\section*{Reversible Langmuir adsorption: approach to equilibrium}

\subsection*{1. Premises and conventions}

Ammonia gas meets a flat titanium nitride surface whose titanium atoms carry chlorine. The model treats the reversible uptake of intact molecules on this surface.

\begin{enumerate}
\item The surface has $N_s$ equivalent sites per unit area. A site is empty or holds one ammonia molecule. The coverage $\theta$ is the filled fraction of sites, so $0\le\theta\le 1$.
\item The gas is ideal, with molecular mass $m$. Gas and surface share the constant temperature $T$.
\item The ammonia pressure at the surface is zero for $t<0$ and has the constant, uniform value $p>0$ for $t\ge 0$.
\item A molecule that strikes the surface meets an empty site with probability $1-\theta$ and then sticks with probability $s_0$. A molecule that meets a filled site returns to the gas.
\item A filled site loses its molecule with probability $k_d\,dt$ in the time $dt$. The constant $k_d>0$ does not depend on $\theta$.
\item Adsorbed ammonia does not react with the chlorine, and the set of sites does not change.
\end{enumerate}

Rates are counted per site, in inverse seconds. Two abbreviations shorten the algebra:
\begin{equation}
a=k_a p,\qquad k=a+k_d=k_a p+k_d .
\label{eq:abbr}
\end{equation}
Here $k_a$ is the adsorption constant per unit pressure, derived next.

\subsection*{2. The adsorption constant}

Let $v$ be the velocity component toward the surface. The Maxwell distribution of this component is
\begin{equation}
g(v)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)} .
\end{equation}
Molecules with $v>0$ reach the surface. With number density $n=p/(k_BT)$, the flux is
\begin{equation}
J=n\int_0^\infty v\,g(v)\,dv
=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:flux}
\end{equation}
The integral used is $\int_0^\infty v\,e^{-mv^2/(2k_BT)}dv=k_BT/m$.

By premise 4, the number adsorbed per unit area and time is $s_0J(1-\theta)$. Division by $N_s$ gives the rate per site:
\begin{equation}
\frac{s_0J}{N_s}(1-\theta)=k_a p(1-\theta),\qquad
k_a=\frac{s_0}{N_s\sqrt{2\pi m k_BT}} .
\label{eq:ka}
\end{equation}

\subsection*{3. The rate equation}

The number of adsorbed molecules per unit area is $N_s\theta$. It grows by adsorption and shrinks by desorption. After division by $N_s$ the balance reads
\begin{equation}
\frac{d\theta}{dt}=k_a p(1-\theta)-k_d\theta .
\label{eq:rate}
\end{equation}
Collect the terms in $\theta$:
\begin{equation}
\frac{d\theta}{dt}=a-k\theta .
\label{eq:linear}
\end{equation}
The equation is linear with constant coefficients, because $p$, $k_a$ and $k_d$ are constant.

\subsection*{4. Solution}

Move $k\theta$ to the left of \eqref{eq:linear} and multiply by $e^{kt}$. By the product rule the left side becomes a derivative:
\begin{equation}
e^{kt}\frac{d\theta}{dt}+k\,e^{kt}\theta=\frac{d}{dt}\left(e^{kt}\theta\right)=a\,e^{kt} .
\end{equation}
Integrate from $0$ to $t$, with $\theta(0)=\theta_0$:
\begin{equation}
e^{kt}\theta(t)-\theta_0=\frac{a}{k}\left(e^{kt}-1\right).
\end{equation}
Multiply by $e^{-kt}$ and sort the terms:
\begin{equation}
\theta(t)=\theta_{eq}+(\theta_0-\theta_{eq})\,e^{-kt},\qquad
\theta_{eq}=\frac{a}{k}=\frac{k_a p}{k_a p+k_d} .
\label{eq:general}
\end{equation}
The factor $e^{kt}$ is nonzero, so each step can be reversed. Hence \eqref{eq:general} solves \eqref{eq:linear}, and it is the one solution with the given start.

A bare surface has $\theta_0=0$. This gives the result:
\begin{equation}
\boxed{\;\theta(t)=\frac{k_a p}{k_a p+k_d}\left[1-e^{-(k_a p+k_d)t}\right]\;}
\label{eq:result}
\end{equation}

Direct check: the derivative of \eqref{eq:result} is $a\,e^{-kt}$. The right side of \eqref{eq:linear} is $a-a(1-e^{-kt})=a\,e^{-kt}$. The two agree, and $\theta(0)=0$.

\subsection*{5. Second route: one site as a two-state process}

Add the premise that sites fill and empty independently. Let $P_0$ and $P_1$ be the probabilities that a site is empty or filled. An empty site fills at rate $a$, and a filled site empties at rate $k_d$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}P_0\\P_1\end{pmatrix}
=M\begin{pmatrix}P_0\\P_1\end{pmatrix},\qquad
M=\begin{pmatrix}-a&k_d\\a&-k_d\end{pmatrix}.
\end{equation}
Multiplying out gives $M^2=-kM$, hence $M^n=(-k)^{n-1}M$ for $n\ge1$. The exponential series then sums to
\begin{equation}
e^{Mt}=1+M\sum_{n=1}^{\infty}\frac{(-k)^{n-1}t^n}{n!}
=1+\frac{1-e^{-kt}}{k}\,M .
\end{equation}
For a site that starts empty, $P_1(t)$ is the lower left element, $a(1-e^{-kt})/k$. This is \eqref{eq:result}. The coverage curve is therefore also the filling probability of one site.

The same picture gives the scatter between small patches. In a patch of $N$ independent sites the number of filled sites is binomial, with mean $NP_1$ and variance $NP_1(1-P_1)$. The filled fraction has the standard deviation
\begin{equation}
\sigma_N=\sqrt{\frac{P_1(1-P_1)}{N}} .
\label{eq:sigma}
\end{equation}

\subsection*{6. The plateau}

As $t\to\infty$ the exponential vanishes and $\theta\to\theta_{eq}$. There the two rates balance:
\begin{equation}
k_a p(1-\theta_{eq})=k_d\theta_{eq}=\frac{k_a p\,k_d}{k_a p+k_d} .
\end{equation}
Adsorption and desorption continue at this common rate. Define $p_{1/2}=k_d/k_a$. Then
\begin{equation}
\theta_{eq}=\frac{p}{p+p_{1/2}},\qquad 1-\theta_{eq}=\frac{k_d}{k} .
\label{eq:isotherm}
\end{equation}
This is the Langmuir isotherm, with half of the sites filled at $p=p_{1/2}$. The empty fraction $k_d/k$ is positive at every finite pressure. A longer exposure at fixed $p$ does not remove it, since $\theta(t)<\theta_{eq}$ at each finite time.

\subsection*{7. The time scale}

The distance from the plateau is $\theta_{eq}-\theta=\theta_{eq}e^{-kt}$. It falls by a factor $e$ in the time
\begin{equation}
\tau=\frac1k=\frac{1}{k_a p+k_d} .
\end{equation}
The time $t_f$ to reach the fraction $f$ of the plateau, with $0<f<1$, follows from $1-e^{-kt_f}=f$:
\begin{equation}
t_f=-\frac{\ln(1-f)}{k_a p+k_d} .
\label{eq:tf}
\end{equation}

The adsorption and desorption constants add in the relaxation rate. Two limits show their roles:
\begin{itemize}
\item Early times, $kt\ll1$: expansion of the exponential gives $\theta=at-\tfrac12 ak\,t^2+\dots$. The initial slope is $k_a p$ and does not contain $k_d$. Desorption enters at second order in $t$.
\item No desorption, $k_d\to0$: the curve becomes $\theta_{irr}=1-e^{-k_a p t}$, which tends to full coverage.
\end{itemize}

\subsection*{8. Faster approach, lower coverage}

A larger $k_d$ shortens $\tau$. It nevertheless lowers the coverage at each $t>0$. To prove this, write
\begin{equation}
\theta(t)=a t\,\varphi(kt),\qquad \varphi(u)=\frac{1-e^{-u}}{u} .
\label{eq:phi}
\end{equation}
The derivative of $\varphi$ is
\begin{equation}
\varphi'(u)=\frac{(1+u)e^{-u}-1}{u^2}<0\qquad(u>0),
\end{equation}
because $e^u>1+u$ for $u>0$. At fixed $a$ and $t$, a larger $k_d$ raises $u=kt$ and so lowers $\theta$. In particular, $\theta(t)<\theta_{irr}(t)$ for $k_d>0$ and $t>0$. The shorter time constant belongs to a lower plateau.

A higher pressure acts in the other direction. Differentiate $\theta$ with respect to $a$ at fixed $k_d$ and $t$:
\begin{equation}
\frac{\partial\theta}{\partial a}
=\frac{k_d}{k^2}\left(1-e^{-kt}\right)+\frac{a t}{k}\,e^{-kt}>0 .
\end{equation}
More pressure raises the coverage at each $t>0$, raises the plateau and shortens $\tau$.

\subsection*{9. Exposure is not a sufficient variable}

Define the exposure $\varepsilon=pt$. Without desorption, $\theta_{irr}=1-e^{-k_a\varepsilon}$ depends on $\varepsilon$ alone. With desorption, \eqref{eq:phi} becomes
\begin{equation}
\theta=k_a\varepsilon\,\varphi\left(k_a\varepsilon+k_d t\right).
\label{eq:exposure}
\end{equation}
At fixed $\varepsilon$ the coverage falls as $t$ grows, since $\varphi$ decreases. A short pulse at high pressure therefore leaves more ammonia than a long pulse at low pressure with the same exposure. The difference comes from the extra time for desorption.

\subsection*{10. Purge and pressure steps}

Let the pulse end at $t_p$ and let the pressure drop at once to zero. Equation \eqref{eq:general} holds for the new interval, with $a=0$, $k=k_d$ and $\theta_0=\theta(t_p)$. After a purge of length $t_g$,
\begin{equation}
\theta(t_p+t_g)=\theta(t_p)\,e^{-k_d t_g} .
\label{eq:purge}
\end{equation}
Filling has the rate $k_a p+k_d$ and emptying has the rate $k_d$, so the purge is the slower of the two relaxations.

The same argument covers a step from $p_1$ to $p_2$. The start value is the coverage reached at $p_1$, and the relaxation rate is $k_a p_2+k_d$. The pressure after the step sets the rate.

\subsection*{11. Turnover during the pulse}

The coverage is a net count. The number of molecules released per site up to time $t$ is
\begin{equation}
D(t)=k_d\int_0^t\theta(t')\,dt'
=k_d\theta_{eq}\left[t-\frac{1-e^{-kt}}{k}\right].
\label{eq:turnover}
\end{equation}
Integration of \eqref{eq:rate} shows that the number adsorbed per site is $\theta(t)+D(t)$. On the plateau $D$ grows at the constant rate $k_d\theta_{eq}$ while $\theta$ stays fixed.

\subsection*{12. Constants from data}

\emph{One calibrated curve.} Let $r_0$ be the initial slope of $\theta(t)$ for a bare start. Then
\begin{equation}
k_a p=r_0,\qquad k=\frac{r_0}{\theta_{eq}},\qquad
k_d=r_0\left(\frac{1}{\theta_{eq}}-1\right).
\end{equation}

\emph{Uncalibrated signal.} Let the signal be $S=C\theta$ with unknown constant $C$. It relaxes with the same $k$ as $\theta$. Two pressures $p_1\ne p_2$ at one temperature give rates $k_1$ and $k_2$. Subtraction and back-substitution yield
\begin{equation}
k_a=\frac{k_2-k_1}{p_2-p_1},\qquad
k_d=\frac{k_1p_2-k_2p_1}{p_2-p_1} .
\end{equation}
A plot of $k$ against $p$ is a line with slope $k_a$ and intercept $k_d$.

\subsection*{13. Temperature}

Add the premise of activated desorption,
\begin{equation}
k_d=\nu\,e^{-E_d/(k_BT)},
\label{eq:kd}
\end{equation}
with $s_0$, $N_s$, $\nu$ and $E_d>0$ independent of temperature. From \eqref{eq:ka}, $k_a\propto T^{-1/2}$. Therefore
\begin{equation}
\frac{d\ln p_{1/2}}{dT}=\frac{d\ln k_d}{dT}-\frac{d\ln k_a}{dT}
=\frac{E_d}{k_BT^2}+\frac{1}{2T}>0 .
\end{equation}
At fixed pressure the plateau falls as the surface gets hotter. The coverage at each fixed $t>0$ falls too: heating lowers $a$ and raises $k_d$, and by section 8 both changes lower $\theta$.

The relaxation rate has two competing terms:
\begin{equation}
\frac{dk}{dT}=\frac{k_dE_d}{k_BT^2}-\frac{k_a p}{2T} .
\end{equation}
It rises with temperature when $k_dE_d/(k_BT)>k_a p/2$.

\subsection*{14. Numerical illustration: ammonia on chlorinated titanium nitride}

\emph{Conditions.} Temperature 450 K, ammonia pressure 2 Pa, molecular mass 17.031 amu, pulse length 100 ms, purge length 100 ms.

\emph{Assumed model parameters.} Site density 5 nm$^{-2}$, sticking probability on an empty site 0.001, desorption prefactor 10 ps$^{-1}$, desorption energy 1.1 eV. The numbers below belong to this model surface.

\emph{Rates.} Equation \eqref{eq:flux} gives a flux of 60.2 nm$^{-2}$\,ms$^{-1}$. Equations \eqref{eq:ka} and \eqref{eq:kd} give
\begin{align}
k_a p&=12.0\ \mathrm{s^{-1}},\\
k_d&=4.79\ \mathrm{s^{-1}},\\
k&=16.8\ \mathrm{s^{-1}} .
\end{align}

\emph{Plateau and time scale.} The half-coverage pressure is 0.796 Pa and the plateau is $\theta_{eq}=0.715$. The time constant is 59.4 ms. By \eqref{eq:tf}, the fraction 0.95 of the plateau is reached after 178 ms.

The coverage $\theta$ of an initially bare surface is plotted against time at 450 K and a constant ammonia pressure of 2 Pa, with desorption and with $k_d=0$ at the same $k_a p$. Both curves start with the same slope, but the one with desorption levels off at $\theta_{eq}$ while the other continues toward full coverage.

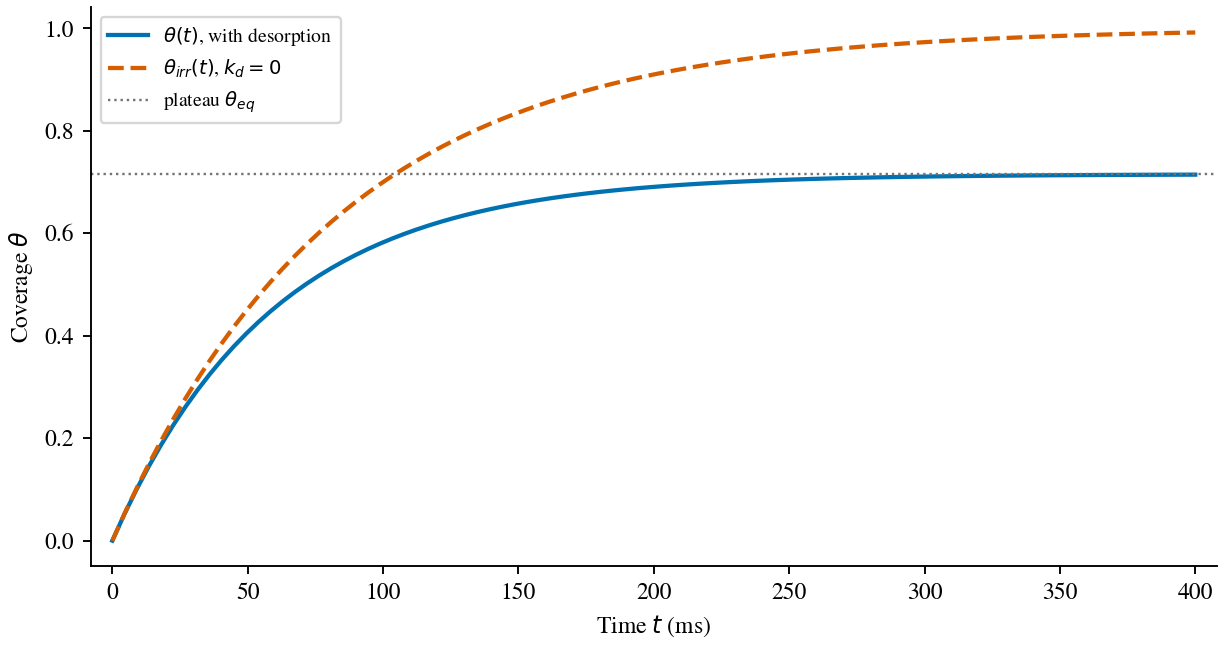

\emph{Coverage during exposure.} The last column sets $k_d=0$ and keeps $k_a p$.

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (ms) & $\theta(t)$ & $\theta_{irr}(t)$\\
\hline
25 & 0.246 & 0.260\\
50 & 0.407 & 0.452\\
100 & 0.582 & 0.700\\
200 & 0.691 & 0.910\\
\hline
\end{tabular}
\end{center}

\emph{End of the pulse.} The coverage 0.582 corresponds to 2.91 molecules per nm$^2$. By \eqref{eq:turnover}, 0.177 molecules per site have desorbed during the pulse. For independent sites, a square patch with an edge of 10 nm has 500 sites, and \eqref{eq:sigma} gives a standard deviation of 0.022 in its coverage.

\emph{Same exposure, half the pressure.} Halving the pressure and doubling the pulse length gives the coverage 0.493 by \eqref{eq:exposure}, below the value 0.582 of the original pulse.

\emph{Purge.} After the purge, \eqref{eq:purge} leaves the coverage 0.361. The retained fraction of the adsorbed ammonia is 0.619.